# Sputtered mask corner: the tangent construction

## Question

A thick photoresist mask with a square top corner is eroded by vertical Ar⁺ ions. Its vertical erosion rate $H$ depends on the local slope alone. Show, by two different methods, that

1. the top edge moves sideways into the mask at the speed
$$s=\max_{p>0}\frac{H(p)-H(0)}{p},$$
2. the facet has at its top edge the slope $p_*$ that gives this maximum,
3. the facet has at the original wall line the slope $p_m$ at which $H$ peaks.

State what each method assumes, and evaluate the result for a model resist.

## Conventions and common premises

The mask fills $x<0,\ z<0$ at $t=0$. The surface is $z=h(x,t)$, and $p=-h_x=\tan\theta\ge 0$ is its downward slope, with $\theta$ the angle between the surface normal and the vertical. Subscripts $x$ and $t$ denote partial derivatives.

A flux $J$ of vertical ions lands on a tilted surface with density $J\cos\theta$. If each ion removes a volume $v(\theta)$, the surface recedes along its normal at $Jv\cos\theta$. Its vertical rate is larger by $1/\cos\theta$, so

$$h_t=-H(p),\qquad H=J\,v(\theta). \tag{1}$$

The flux is uniform; redeposition and reflected ions are left out. The mask top extends far to the left, and the facet has not yet reached the mask foot.

Write $H_0=H(0)$ and $H_m=H(p_m)$. The rate $H$ is nonnegative and continuously differentiable, and it has its single greatest value at $p_m>0$. The quotient

$$g(p)=\frac{H(p)-H_0}{p}$$

has its greatest value $s$ at a single slope $p_*>0$. Between $p_*$ and $p_m$, $H''<0$.

**Order of the two slopes.** Setting $g'(p)=[H'(p)-g(p)]/p$ to zero at $p_*$ gives

$$H'(p_*)=s=\frac{H(p_*)-H_0}{p_*}. \tag{2}$$

This is the tangent condition: the line from $(0,H_0)$ touches the graph of $H$ at $p_*$. Here $s\ge g(p_m)>0$. For $p>p_m$, the numerator of $g$ is smaller than at $p_m$ and the denominator larger, so $g(p)<g(p_m)$. Hence $p_*\le p_m$. Equality would require $H'(p_m)=s>0$, whereas $H'(p_m)=0$ at the peak. Therefore $p_*<p_m$.

**The vertical wall.** The wall is first given a finite slope $P>p_m$:

$$h(x,0)=0\ \ (x\le0),\qquad h(x,0)=-Px\ \ (x>0), \tag{3}$$

and $P\to\infty$ is taken at the end.

**Meaning of a sharp edge.** Equation (1) alone doesn't fix the motion of an edge, where $p$ jumps. The edge is defined as the limit $\nu\to0^+$ of the smoothed surface

$$h_t=-H(-h_x)+\nu h_{xx}. \tag{4}$$

## Derivation A: waves of slope

**A1. Conservation law.** Applying $-\partial_x$ to (4) gives

$$p_t=\partial_xH(p)+\nu p_{xx}. \tag{5}$$

At $t=0$, $p=0$ on the left and $p=P$ on the right. For such bounded data, Kruzhkov's theorem gives one limit solution as $\nu\to0^+$. It is therefore enough to construct a solution whose smooth parts obey $p_t=\partial_xH(p)$ and whose jumps are limits of smooth waves.

**A2. Admissible jumps.** Let a wave $p=\Pi(y)$, $y=x+\sigma t$, join $p_L$ on the left to $p_R>p_L$ on the right. It moves left at speed $\sigma$. Equation (5) becomes $\sigma\Pi'=[H(\Pi)]'+\nu\Pi''$. Integration from the left end, where $\Pi=p_L$ and $\Pi'=0$, gives

$$\nu\Pi'=\sigma(\Pi-p_L)-[H(\Pi)-H(p_L)]. \tag{6}$$

At the right end $\Pi'=0$ as well, hence

$$\sigma=\frac{H(p_R)-H(p_L)}{p_R-p_L}. \tag{7}$$

The wave must rise from $p_L$ to $p_R$, so the right side of (6) must be positive in between: the chord of $H$ from $p_L$ to $p_R$ lies above the graph. If the graph touches the chord at an intermediate slope, the jump consists of several waves of equal speed. The condition is thus that the graph nowhere exceeds the chord.

**A3. Smooth parts.** Replacing $x,t$ by $\lambda x,\lambda t$ leaves the initial slopes and the limiting law unchanged. Since the solution is unique, $p$ depends on $\zeta=x/t$ alone, and

$$p'(\zeta)\,[\zeta+H'(p)]=0. \tag{8}$$

A smooth part has either constant slope or the fan form $x/t=-H'(p)$.

**A4. The top edge.** Let the slope jump from 0 to $p_1$, and let a fan begin at $p_1$. Two conditions hold.

- The graph lies on or below the chord for $p<p_1$ and meets it at $p_1$. Hence $H'(p_1)\ge\sigma$.
- The fan begins at $x=-H'(p_1)t$, which may not lie to the left of the jump at $x=-\sigma t$. Hence $H'(p_1)\le\sigma$.

Together with (7), they give

$$H'(p_1)=\sigma=\frac{H(p_1)-H_0}{p_1},$$

which is the tangent condition (2). The choice $p_1=p_*$, $\sigma=s$ satisfies it. The jump is admissible because $g(p)<s$ for $0<p<p_*$, which places the chord above the graph.

**A5. The facet.** Since $H''<0$ from $p_*$ to $p_m$, $H'$ falls steadily from $s$ to 0. The relation

$$x=-H'(p)\,t,\qquad p_*\le p\le p_m, \tag{9}$$

therefore assigns one slope to each $x$ from $-st$ to 0. The slope is $p_*$ at the top edge and $p_m$ at $x=0$.

**A6. The wall side.** The slopes from $p_m$ to $P$ remain to be joined. Let $\hat H$ be the least concave function on $[p_m,P]$ that is nowhere below $H$. Where $\hat H$ is a chord above the graph, use a jump; where it follows the graph, use a fan. The jumps are admissible by A2, and the wave velocities $-\hat H'$ increase with $p$, so the waves are in the right order. Since $H\le H_m$, the concave function $\hat H$ starts at its greatest value and doesn't rise. All these waves have velocity $-\hat H'\ge0$ and stay in $x\ge0$.

The construction is complete, and for $x<0$ it doesn't contain $P$. For $x>0$, $H\ge0$ implies $h(x,t)\le h(x,0)=-Px$, which tends to $-\infty$ as $P\to\infty$. The space to the right of the wall line remains open, and the wall remains at $x=0$.

**A7. Height of the facet.** The flat top is at $h=-H_0t$. From (9), $dx=-tH''(p)\,dp$, so on the facet

$$h=-H_0t-\int_{-st}^{x}p\,dx'=-H_0t+t\int_{p_*}^{p}p'H''(p')\,dp'.$$

Integration by parts gives $pH'(p)-H(p)-p_*s+H(p_*)$ for the last integral, and $H(p_*)-p_*s=H_0$ by (2). Hence

$$h=-t\,[H(p)-pH'(p)]. \tag{10}$$

At $p_*$ this equals $-H_0t$, and at $p_m$ it equals $-H_mt$. All three claims are proved. ∎

## Derivation B: the lowest of all moving planes

This derivation works with the height itself and uses neither characteristics nor jump conditions.

**B1. The corner as a minimum of planes.** The initial surface (3) is

$$h(x,0)=\min_{0\le p\le P}(-px),$$

since $p=0$ gives the minimum for $x<0$ and $p=P$ gives it for $x>0$. A single plane of slope $p$ keeps its slope and sinks at $H(p)$. Take as candidate the lowest of these moving planes:

$$w(x,t)=\min_{0\le p\le P}\,[-px-H(p)t]. \tag{11}$$

**B2. The candidate is the limit solution.** Extend $H$ to negative slopes by $H(-p)=H(p)$. By the theory of Crandall and Lions, the limit of (4) is the unique uniformly continuous viscosity solution of $h_t+H(-h_x)=0$ with the given uniformly continuous data. This means two inequalities for each smooth function $\varphi$ that touches the solution at a point with $t>0$:

- $\varphi_t+H(-\varphi_x)\ge0$ if $\varphi$ touches from below,
- $\varphi_t+H(-\varphi_x)\le0$ if $\varphi$ touches from above.

*From below.* Let $p$ give the minimum in (11) at the point of contact. Its plane lies on or above $w$ and meets it there, so $\varphi$ also touches this plane from below. The derivatives agree: $\varphi_x=-p$ and $\varphi_t=-H(p)$. The first inequality holds as an equality.

*From above.* As a minimum of functions linear in $x$ and $t$, $w$ is concave. The gradient of $\varphi$ is then a weighted mean of the gradients of planes that give the minimum at the point $(x_0,t_0)$:

$$\varphi_x=-\bar p,\quad \bar p=\sum_i\lambda_ip_i,\qquad \varphi_t=-\sum_i\lambda_iH(p_i),\qquad \lambda_i\ge0,\ \ \sum_i\lambda_i=1.$$

Each $p_i$ satisfies $-p_ix_0-H(p_i)t_0=w(x_0,t_0)$, whereas $\bar p$ satisfies $-\bar px_0-H(\bar p)t_0\ge w(x_0,t_0)$. Subtracting the weighted mean of the equalities from this inequality leaves

$$H(\bar p)\le\sum_i\lambda_iH(p_i),$$

which is $\varphi_t+H(-\varphi_x)\le0$. Both inequalities hold. The slopes of $w$ in $x$ and $t$ are bounded by $P$ and $H_m$, so $w$ is uniformly continuous. Hence $h=w$.

**B3. Reading off the top edge.** Put $x=-\xi t$. Then (11) is

$$h=-t\,M(\xi),\qquad M(\xi)=\max_{0\le p\le P}\,[H(p)-\xi p]. \tag{12}$$

- For $\xi>s$ and $p>0$, $H(p)-H_0\le sp<\xi p$. The maximum is at $p=0$, and $h=-H_0t$: this is the flat top.
- For $0\le\xi<s$, the slope $p_*$ gives $H(p_*)-\xi p_*=H_0+(s-\xi)p_*>H_0$. The surface lies below the level of the flat top.

The top edge is therefore at $\xi=s$, that is, at $x=-st$.

**B4. Slopes at the two ends.** Let $p_a$ and $p_b$ give the maximum at $\xi_a<\xi_b$. Then

$$H(p_a)-\xi_ap_a\ge H(p_b)-\xi_ap_b,\qquad H(p_b)-\xi_bp_b\ge H(p_a)-\xi_bp_a.$$

Their sum gives $(\xi_b-\xi_a)(p_a-p_b)\ge0$, so $p_a\ge p_b$. At $\xi=s$, the maximising slopes are 0 and $p_*$. For $\xi<s$, they are therefore at least $p_*$. By continuity, their limit as $\xi\to s^-$ is a maximising slope at $s$, and it must be $p_*$. At $\xi=0$, the maximising slope is $p_m$, so the slopes tend to $p_m$ at the wall line.

For $0<\xi<s$, the maximising slopes thus lie between $p_*$ and $p_m$, where the condition for a maximum is $H'(p)=\xi$. Since $H''<0$ there, it has one root. This root is the surface slope, and (12) becomes $h=-t[H(p)-pH'(p)]$, in agreement with (10).

**B5. The vertical wall.** For $\xi\ge0$, no maximising slope exceeds $p_m$, so $P$ drops out for $x\le0$. For $x>0$, (11) gives $h\le-Px-H(P)t\to-\infty$ as $P\to\infty$. The wall remains at $x=0$, and all three claims are proved. ∎

## What each route assumes

Both routes use the common premises on ions and mask, and both define a sharp edge by (4).

| | Derivation A | Derivation B |
|---|---|---|
| Unknown | slope $p$ | height $h$ |
| Theorem used | Kruzhkov uniqueness for bounded slope data | Crandall–Lions uniqueness for uniformly continuous height data |
| Initial shape | two constant slopes | a minimum of planes, hence a concave surface |
| Use of $H''<0$ | makes one fan join $p_*$ to $p_m$ | gives one slope at each point of the facet |

In B, the edge speed and the two end slopes follow from the continuity of $H$ and the two single maximising slopes $p_*$ and $p_m$. The sign of $H''$ enters afterwards, for the shape between the ends.

## Evaluation for a model resist

Take an ion flux of 10¹⁵ cm⁻² s⁻¹ and an assumed removed volume of 0.03 nm³ per ion at normal incidence. Then $H_0=Jv(0)=$ 0.300 nm/s. The assumed slope dependence is

$$H(p)=H_0\left[1+\frac{2\beta q^2}{1+q^4}\right],\qquad q=\frac pk,$$

with assumed parameters $\beta=$ 1.5 and $k=$ 1.8.

**Peak.** The derivative of $q^2/(1+q^4)$ is $2q(1-q^4)/(1+q^4)^2$. Hence $p_m=k$ and $H_m=(1+\beta)H_0=$ 0.750 nm/s.

**Tangent point.** Here

$$g=\frac{2\beta H_0}{k}\,\frac{q}{1+q^4}.$$

Its derivative has the sign of $1-3q^4$, so the single maximum is at $q_*=3^{-1/4}$, and

$$p_*=\frac{k}{3^{1/4}},\qquad s=\frac{3^{3/4}}{2}\,\frac{\beta H_0}{k}.$$

The values are $p_*=$ 1.37 and $s=$ 0.285 nm/s.

Where does the line from $(0,H_0)$ touch the graph of $H$, and how does this slope compare with the peak slope? The plot shows the model rate $H(p)$ and the tangent $H_0+sp$ for $H_0=$ 0.300 nm/s, $\beta=$ 1.5 and $k=$ 1.8. The line touches the graph at $p_*$, before the peak at $p_m$, and lies above it at every other positive slope shown.

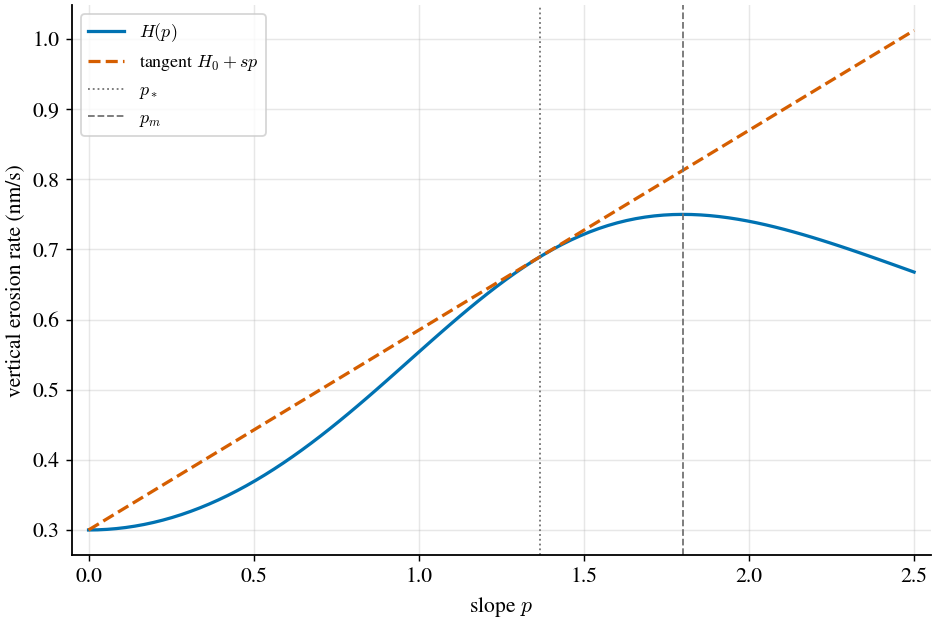

**Concavity.** The second derivative of $q^2/(1+q^4)$ is

$$\frac{2(1-12q^4+3q^8)}{(1+q^4)^3}.$$

With $r=q^4$, the bracket $1-12r+3r^2$ is $-8/3$ at $r=1/3$ and $-8$ at $r=1$. It is convex in $r$ and so stays negative between these values. The premise $H''<0$ holds from $p_*$ to $p_m$.

**Profile.** After 300 s, equations (9) and (10) give the following points. The middle row belongs to the mean of the two end slopes.

| Point | Slope | Angle $\theta$ (degrees) | $x$ (nm) | $h$ (nm) |
|---|---|---|---|---|
| Top edge | 1.37 | 53.8 | −85.5 | −90 |
| Within facet | 1.58 | 57.7 | −41.3 | −155 |
| Wall line | 1.8 | 60.9 | 0 | −225 |

For a mask 400 nm thick, the lower end of the facet reaches the foot at $D/H_m=$ 533 s, where $D$ is the mask thickness. The profile above is earlier than this time.

**Check against a flat facet.** A flat facet with the peak slope throughout would require an edge speed of $(H_m-H_0)/p_m=\beta H_0/k=$ 0.250 nm/s. The tangent construction gives a speed larger by the factor $3^{3/4}/2=$ 1.14.